# Appendix: The first band of a $T_1$ ground term is not $10Dq$

## Model

A high-spin $d^7$ ion in a static octahedral field, without spin–orbit coupling, models Co²⁺ in MgO. Energies are wavenumbers and parity labels are dropped. The $t_2$ and $e$ orbitals lie at $-4Dq$ and $6Dq$. The free-ion $^4P$ term lies $15B$ above $^4F$, the energy zero, with $Dq,B>0$.

The bands $\nu_1,\nu_2,\nu_3$ lead from the ground term $^4T_1$ to $^4T_2$, $^4A_2$ and $^4T_1(P)$. The assumed values $Dq$ = 950 cm⁻¹ and $B$ = 800 cm⁻¹ place them, by Eq. (2) below, at 8381, 17881 and 19263 cm⁻¹.

## A wrong attempt

This attempt to recover the parameters from $\nu_1$ and $\nu_3$ is **wrong**; primes mark its results.

1. The first band promotes one electron, $t_2^5e^2\to t_2^4e^3$, so $10Dq'=\nu_1$ and $Dq'$ = 838 cm⁻¹.
2. The two $T_1$ terms are separated by $\nu_3=\sqrt{(15B'+6Dq')^2+64Dq'^2}$, so $B'$ = 869 cm⁻¹.
3. A second promotion gives $\nu_2'=\nu_1+10Dq'=2\nu_1$ = 16763 cm⁻¹.

## The symptom

The predicted $\nu_2'$ misses $\nu_2$ by 1119 cm⁻¹. The parameters also fail to return their own input: inserted in Eq. (2), they put the first band at 7307 instead of 8381 cm⁻¹.

## The faulty line

Line 1 equates a gap between terms with a gap between orbitals. It omits the extra repulsion $3B$ of the ground configuration and the lowering $\delta$ of the ground term by mixing with the upper $T_1$.

## Mended derivation

The five majority-spin electrons form a spherical half shell. The quartets therefore behave as triplets of the remaining pair, and the results also hold for octahedral $d^2$.

The pair configurations $t_2^2$, $t_2e$, $e^2$ have field energies $-8Dq$, $2Dq$, $12Dq$ and give $T_1$, $T_1+T_2$, $A_2$. The repulsion is $15B$ times the projector onto $P$, which transforms as $T_1$. Hence $E(T_2)=2Dq$ and $E(A_2)=12Dq$.

In Slater determinants $|m,m'|$ quantised along a fourfold axis, the $M_L=0$ state of $P$ is $(-|1,-1|+2\,|2,-2|)/\sqrt5$. These determinants belong to $t_2^2$ and $t_2e$ respectively, and in their basis

$$H(T_1)=\begin{pmatrix}-8Dq+3B&-6B\\-6B&2Dq+12B\end{pmatrix}.\tag{1}$$

The eigenvalues are $\tfrac{15}{2}B-3Dq\pm R/2$, with $R=\sqrt{225B^2+180B\,Dq+100Dq^2}$. Subtracting the lower one from each excited level gives

$$\nu_1=5Dq-\tfrac{15}{2}B+\tfrac12R,\qquad \nu_2=\nu_1+10Dq,\qquad \nu_3=R.\tag{2}$$

The correct inversion is

$$10Dq=\nu_2-\nu_1,\qquad 15B=\nu_2+\nu_3-3\nu_1.$$

Without $\nu_2$, set $s=2\nu_1-\nu_3=10Dq-15B$ and eliminate $B$ from $R^2=\nu_3^2$. The positive root is

$$Dq=\frac{2s+\sqrt{5\nu_3^2-s^2}}{40},\qquad B=\frac{10Dq-s}{15}.$$

## Size of the error

Since

$$R^2=(15B+6Dq)^2+64Dq^2=(15B+10Dq)^2-120B\,Dq,$$

Eq. (2) implies $8Dq<\nu_1<10Dq$. The first band runs from $8Dq$ for $Dq/B\to0$ to $10Dq-3B$ for $Dq/B\to\infty$. The slip thus underestimates $Dq$, by less than one fifth.

The plot below shows $\nu_1/Dq$ from Eq. (2), which depends only on $Dq/B$. It rises from 8 in a weak field and approaches the value 10, used in the wrong attempt, only in a strong field. The assumed parameters, with $Dq/B$ = 1.19, lie between the two limits, at $\nu_1/Dq$ = 8.82.

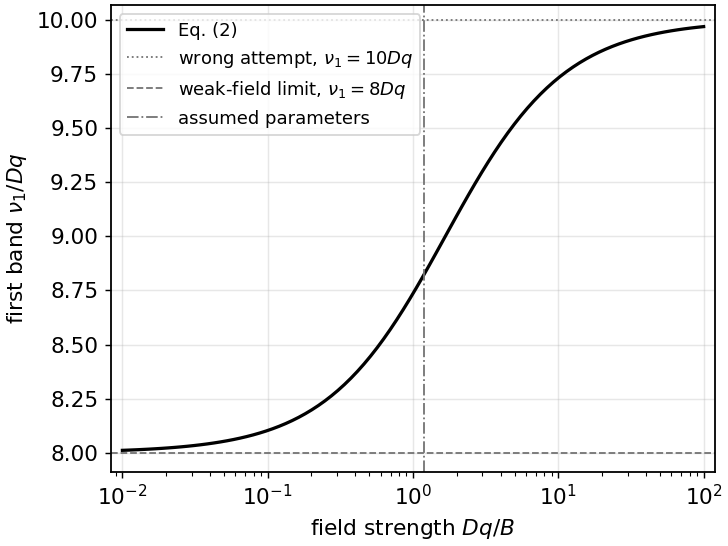

Equivalently, $\nu_1=10Dq-3B+\delta$ with $\delta=(R-10Dq-9B)/2$. In the model, $3B$ = 2400 cm⁻¹ and $\delta$ = 1281 cm⁻¹. Their difference, 1119 cm⁻¹, is both the deficit in $10Dq'$ and the miss in $\nu_2'$. For the assumed parameters the errors are:

| Quantity | Correct (cm⁻¹) | Wrong (cm⁻¹) | Error (%) |
|---|---|---|---|
| $Dq$ | 950 | 838 | -11.8 |
| $B$ | 800 | 869 | 8.6 |
| $\nu_2$ | 17881 | 16763 | -6.3 |